\section*{How does the Matsubara sum produce $X/\sinh X$ in the Lifshitz--Kosevich formula?}

I want to derive the damping of quantum oscillations from the grand potential in the form $-k_BT\,\mathrm{Tr}\ln(-G^{-1})$. Poisson summation over the Landau levels should turn harmonic $p$ into a sum over Matsubara frequencies, with the self-energy in the exponent. How does this sum become $X/\sinh X$ times a Dingle factor? Which mass enters which factor? And what are the two factors for a heavy orbit in a two-dimensional channel at 15 T and 0.1 K?

\section*{Answer}

\subsection*{1. Premises and conventions}

I use SI units and write the elementary charge as $e>0$. The Matsubara frequencies are written as energies,
\begin{equation}
\omega_n=(2n+1)\pi k_BT ,\qquad n\in\mathbb Z .
\end{equation}
The premises are these.

\begin{enumerate}
\item The electrons move in two dimensions, on an area $A$, in a parabolic band of mass $m_b$. The field $B$ is perpendicular to the plane. The levels and their degeneracy per spin are
\begin{equation}
\varepsilon_l=\hbar\omega_c\left(l+\tfrac12\right),\quad l=0,1,2,\dots,\qquad
\omega_c=\frac{eB}{m_b},\qquad N_B=\frac{eBA}{2\pi\hbar}.
\end{equation}
\item The trace is a sum over two spin species, and I write one of them. Its Zeeman energy and any constant real self-energy are included in $\mu$, which is held fixed and positive.
\item The self-energy is $\Sigma=\bar\Sigma+\delta\Sigma$. The part $\bar\Sigma(i\omega_n)$ is independent of the field, local in space and purely imaginary. The part $\delta\Sigma$ holds all dependence on the field, and terms of second order in it are dropped.
\item $\mathrm{Im}\,\bar\Sigma(i\omega_n)$ is odd in $\omega_n$ and its sign is opposite to that of $\omega_n$, or it is zero.
\end{enumerate}

Because $\bar\Sigma$ is local, it is a multiple of the unit matrix in the Landau-level basis. Hence
\begin{equation}
-G^{-1}_l(i\omega_n)=\varepsilon_l-\mu-i\tilde\omega_n,\qquad
\tilde\omega_n=\omega_n-\mathrm{Im}\,\bar\Sigma(i\omega_n).
\label{eq:G}
\end{equation}
For $n\ge0$ premise 4 gives $\tilde\omega_n=\omega_n+|\mathrm{Im}\,\bar\Sigma(i\omega_n)|$, and $\tilde\omega_{-n-1}=-\tilde\omega_n$.

\subsection*{2. Why the logarithm is enough}

With interactions, the grand potential is more than the logarithm. Let $\Phi[G]$ be the sum of closed skeleton diagrams, with $\delta\Phi/\delta G=k_BT\,\Sigma$. I assume that this relation can be inverted to give $G$ as a functional of $\Sigma$. The Luttinger--Ward form is then
\begin{equation}
\Omega[\Sigma]=-k_BT\,\mathrm{Tr}\ln\!\left(-G_0^{-1}+\Sigma\right)+\mathcal F[\Sigma],\qquad
\mathcal F[\Sigma]=\Phi-k_BT\,\mathrm{Tr}\,\Sigma G .
\end{equation}
The variation of the first term is $k_BT\,\mathrm{Tr}\,(G_0^{-1}-\Sigma)^{-1}\delta\Sigma$. In the variation of $\mathcal F$ the two terms with $\delta G$ cancel, which leaves $-k_BT\,\mathrm{Tr}\,G\,\delta\Sigma$. The sum vanishes when Dyson's equation $G^{-1}=G_0^{-1}-\Sigma$ holds, so $\Omega$ is stationary at the physical self-energy.

Two consequences follow. First, replacing $\Sigma$ by $\bar\Sigma$ changes $\Omega$ at second order in $\delta\Sigma$, which premise 3 drops. Second, $\mathcal F$ does not contain $G_0$, through which the field enters. So $\mathcal F[\bar\Sigma]$ does not depend on the field, and the oscillations are those of
\begin{equation}
\Omega_1=-k_BT\,N_B\sum_{n}\sum_{l=0}^{\infty}\ln\left(\varepsilon_l-\mu-i\tilde\omega_n\right)e^{i\omega_n0^+}.
\label{eq:Omega1}
\end{equation}

\subsection*{3. A convergent double sum}

The double sum in \eqref{eq:Omega1} does not converge absolutely, so its order may not be changed freely. Three derivatives with respect to $\mu$, at fixed $\bar\Sigma$, cure this. The third derivative of the logarithm is $-2(\varepsilon_l-\mu-i\tilde\omega_n)^{-3}$, and therefore
\begin{equation}
\frac{\partial^3\Omega_1}{\partial\mu^3}
=\frac{2k_BT\,N_B}{(\hbar\omega_c)^3}\sum_n\sum_{l=0}^{\infty}\frac{1}{\left(l+\frac12-z_n\right)^3},
\qquad z_n=\frac{\mu+i\tilde\omega_n}{\hbar\omega_c}.
\label{eq:third}
\end{equation}
Since $|\tilde\omega_n|\ge|\omega_n|$, the terms fall off at least as fast as $(l^2+n^2)^{-3/2}$ up to a constant factor. The double sum converges absolutely, the convergence factor can be set to 1, and the order of summation is free.

Next I extend the sum to all integers $l$ and subtract what was added:
\begin{equation}
\sum_{l=0}^{\infty}\frac{1}{\left(l+\frac12-z\right)^3}
=\sum_{l=-\infty}^{\infty}\frac{1}{\left(l+\frac12-z\right)^3}
+\sum_{k=0}^{\infty}\frac{1}{\left(k+\frac12+z\right)^3}.
\label{eq:split}
\end{equation}
The plus sign arises because $l=-k-1$ gives $l+\frac12-z=-(k+\frac12+z)$, whose cube is negative.

The first sum on the right is unchanged by $z\to z+1$, so it is periodic in $\mu$ with period $\hbar\omega_c$. In the second sum each modulus $|k+\frac12+z_n|$ grows with $\mu$. By dominated convergence that part, summed over $k$ and $n$, tends to zero as $\mu\to\infty$. A periodic function that tends to zero is zero, so the split into these two parts is unique. The oscillating part of \eqref{eq:third} is the periodic one.

\subsection*{4. Poisson summation}

Take $\mathrm{Im}\,z>0$, which is the case $n\ge0$. The function $(x+\frac12-z)^{-3}$ is smooth on the real axis and decays as $|x|^{-3}$, so Poisson's formula applies:
\begin{equation}
\sum_{l=-\infty}^{\infty}\frac{1}{\left(l+\frac12-z\right)^3}
=\sum_{p=-\infty}^{\infty}\int_{-\infty}^{\infty}\frac{e^{2\pi ipx}}{\left(x+\frac12-z\right)^3}\,dx .
\end{equation}
The integrand has one pole, at $x=z-\frac12$ in the upper half-plane. For $p\le0$ the contour can be closed in the lower half-plane, and the integral is zero. For $p>0$ it is closed in the upper half-plane. The residue at a third-order pole is half the second derivative of the numerator, so the integral is
\begin{equation}
2\pi i\,\frac{(2\pi ip)^2}{2}\,e^{2\pi ip(z-1/2)}=-4\pi^3i\,p^2(-1)^p\,e^{2\pi ipz}.
\label{eq:res}
\end{equation}

The term with index $-n-1$ is the complex conjugate of the term with index $n$. The sum over all $n$ is thus twice the real part of the sum over $n\ge0$. With $z_n$ inserted,
\begin{equation}
2\,\mathrm{Re}\left[-4\pi^3i\,e^{2\pi ipz_n}\right]
=8\pi^3\,e^{-2\pi p\tilde\omega_n/(\hbar\omega_c)}\sin\frac{2\pi p\mu}{\hbar\omega_c},
\end{equation}
and the oscillating part of \eqref{eq:third} becomes
\begin{equation}
\frac{\partial^3\Omega_{\rm osc}}{\partial\mu^3}
=\frac{16\pi^3k_BT\,N_B}{(\hbar\omega_c)^3}\sum_{p=1}^{\infty}(-1)^pp^2
\sin\frac{2\pi p\mu}{\hbar\omega_c}\sum_{n=0}^{\infty}e^{-2\pi p\tilde\omega_n/(\hbar\omega_c)} .
\end{equation}

I define $\Omega_{\rm osc}$ as the periodic function of zero mean with this third derivative. Three integrations could add a quadratic polynomial in $\mu$, but periodicity and zero mean exclude it. Since $\sin(a\mu)$ is the third derivative of $\cos(a\mu)/a^3$,
\begin{equation}
\Omega_{\rm osc}=2N_B\sum_{p=1}^{\infty}\frac{(-1)^p}{p}\cos\frac{2\pi p\mu}{\hbar\omega_c}\;
k_BT\sum_{n=0}^{\infty}\exp\left[-\frac{2\pi p\left(\omega_n+|\mathrm{Im}\,\bar\Sigma(i\omega_n)|\right)}{\hbar\omega_c}\right].
\label{eq:general}
\end{equation}
This is the Matsubara form of the damping. The cyclotron frequency in it contains the band mass $m_b$, because the self-energy stands explicitly beside $\omega_n$.

\subsection*{5. From the Matsubara sum to $X/\sinh X$}

To do the sum, I add a fifth premise, a self-energy with a linear and a constant part:
\begin{equation}
\bar\Sigma(i\omega_n)=-i\lambda\omega_n-i\Gamma\,\mathrm{sgn}\,\omega_n,\qquad \lambda\ge0,\quad\Gamma\ge0 .
\label{eq:sigma}
\end{equation}
Its continuation from the upper half-plane to a real energy $E$, measured from $\mu$, is $-\lambda E-i\Gamma$. The continued Green's function has its pole where $(1+\lambda)E=\varepsilon_l-\mu-i\Gamma$, that is, at
\begin{equation}
E_l=\frac{\varepsilon_l-\mu-i\Gamma}{1+\lambda}.
\end{equation}
The spacing of the quasiparticle levels is therefore $\hbar eB/m^*$ with
\begin{equation}
m^*=(1+\lambda)\,m_b .
\end{equation}

For $n\ge0$ the exponent in \eqref{eq:general} is now
\begin{equation}
-\frac{2\pi p\left[(1+\lambda)(2n+1)\pi k_BT+\Gamma\right]}{\hbar\omega_c}
=-(2n+1)X_p-\frac{2\pi p\,\Gamma m_b}{\hbar eB},
\end{equation}
where
\begin{equation}
X_p=\frac{2\pi^2p\,k_BT\,m^*}{\hbar eB}.
\label{eq:X}
\end{equation}
The term with $\Gamma$ does not depend on $n$ and leaves the sum as a factor. The rest is a geometric series:
\begin{equation}
\sum_{n=0}^{\infty}e^{-(2n+1)X_p}=\frac{e^{-X_p}}{1-e^{-2X_p}}=\frac{1}{2\sinh X_p}.
\label{eq:geo}
\end{equation}
The prefactor $k_BT$ supplies the numerator of $X/\sinh X$, because \eqref{eq:X} gives $k_BT=\hbar eB\,X_p/(2\pi^2p\,m^*)$:
\begin{equation}
\frac{k_BT}{2\sinh X_p}=\frac{\hbar eB}{4\pi^2p\,m^*}\,\frac{X_p}{\sinh X_p}.
\end{equation}
Inserting this in \eqref{eq:general} gives the result for one spin species:
\begin{equation}
\boxed{\;\Omega_{\rm osc}=\frac{N_B}{2\pi^2}\,\frac{\hbar eB}{m^*}\sum_{p=1}^{\infty}\frac{(-1)^p}{p^2}\,
R_T(p)\,R_D(p)\,\cos\frac{2\pi p\mu}{\hbar\omega_c}\;}
\label{eq:final}
\end{equation}
\begin{equation}
R_T(p)=\frac{X_p}{\sinh X_p},\qquad
R_D(p)=\exp\left(-\frac{2\pi p\,\Gamma m_b}{\hbar eB}\right).
\label{eq:factors}
\end{equation}

The masses are thus assigned as follows. The thermal factor contains $m^*$, because $\lambda\omega_n$ adds to $\omega_n$ in every term of the sum. The Dingle factor contains the product $\Gamma m_b$. It can be rewritten with $m^*$ if the quasiparticle width $\Gamma^*=\Gamma/(1+\lambda)$ is used as well, since $\Gamma m_b=\Gamma^*m^*$. The phase $2\pi p\mu m_b/(\hbar eB)$ contains $m_b$, so $\lambda$ does not shift the oscillation frequency in $1/B$ at fixed $\mu$.

\subsection*{6. Check of sign and prefactor}

Set $\lambda=\Gamma=0$ and let $T\to0$, so that $R_T=R_D=1$. Write $\mu=(N+\delta)\hbar\omega_c$ with a positive integer $N$ and $|\delta|<\frac12$. The levels $l=0,\dots,N-1$ are filled, and direct counting gives
\begin{equation}
\frac{\Omega_1}{N_B\hbar\omega_c}=\sum_{l=0}^{N-1}\left(l+\tfrac12-N-\delta\right)
=-\frac{N^2}{2}-N\delta=-\frac{(N+\delta)^2}{2}+\frac{\delta^2}{2}.
\end{equation}
The first term is the smooth parabola in $\mu$. The second is periodic and has the mean $1/24$. The Fourier series of the zero-mean part is
\begin{equation}
\frac{\delta^2}{2}-\frac1{24}=\frac{1}{2\pi^2}\sum_{p=1}^{\infty}\frac{(-1)^p}{p^2}\cos(2\pi p\delta),
\end{equation}
which is \eqref{eq:final} in this limit, with the same sign and prefactor.

\subsection*{7. Numbers for a heavy orbit}

Take a model two-dimensional channel at $B=$ 15 T and $T=$ 0.1 K. Its parameters are assumed: a band mass of 1 $m_e$, a mass enhancement $\lambda=$ 1 and a scattering energy $\Gamma=$ 0.2 meV. The results belong to this model. No value of $\mu$ is needed, because $\mu$ enters the phase and not the amplitude.

The quasiparticle mass is $m^*=$ 2 $m_e$. The band cyclotron energy $\hbar\omega_c$ is 1.74 meV, the quasiparticle level spacing $\hbar eB/m^*$ is 0.868 meV, and $k_BT$ is 0.00862 meV. Equations \eqref{eq:X} and \eqref{eq:factors} then give, for the first three harmonics:

\begin{center}
\begin{tabular}{ccccc}
$p$ & $X_p$ & $R_T$ & $R_D$ & $R_TR_D$\\
\hline
1 & 0.196 & 0.994 & 0.485 & 0.482\\
2 & 0.392 & 0.975 & 0.235 & 0.229\\
3 & 0.588 & 0.945 & 0.114 & 0.108
\end{tabular}
\end{center}

In all three harmonics the Dingle factor is smaller than the thermal factor, so scattering damps these oscillations more than temperature does. By \eqref{eq:geo} the lowest frequency, $n=0$, contributes the share $1-e^{-2X_1}=$ 0.324 of the Matsubara sum for $p=1$. The amplitude of the first harmonic of $\Omega_{\rm osc}/N_B$, the grand potential per Landau state, is
\begin{equation}
\frac{1}{2\pi^2}\,\frac{\hbar eB}{m^*}\,R_T(1)\,R_D(1),
\end{equation}
which equals 0.0212 meV.

The thermal factor $R_T(1)$, with and without the mass enhancement, is compared here with the Dingle factor $R_D(1)$ as the temperature varies, at fixed $B=$ 15 T, $m_b=$ 1 $m_e$ and $\Gamma=$ 0.2 meV. The enhancement makes $R_T$ fall faster with temperature but leaves $R_D$ unchanged. For $\lambda=$ 1 the two factors are equal at 1.14 K, and above this temperature thermal damping is the stronger.

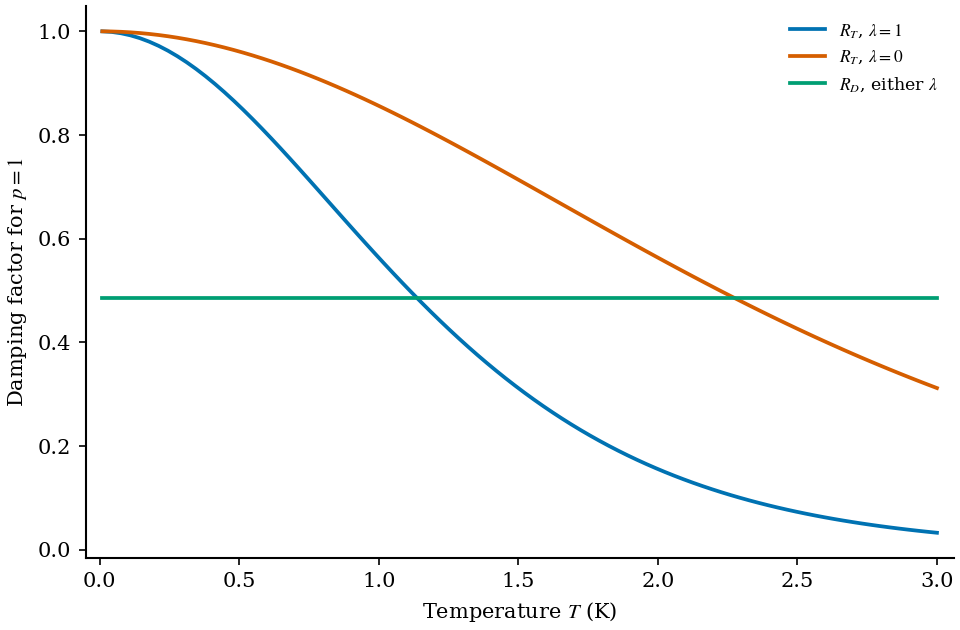

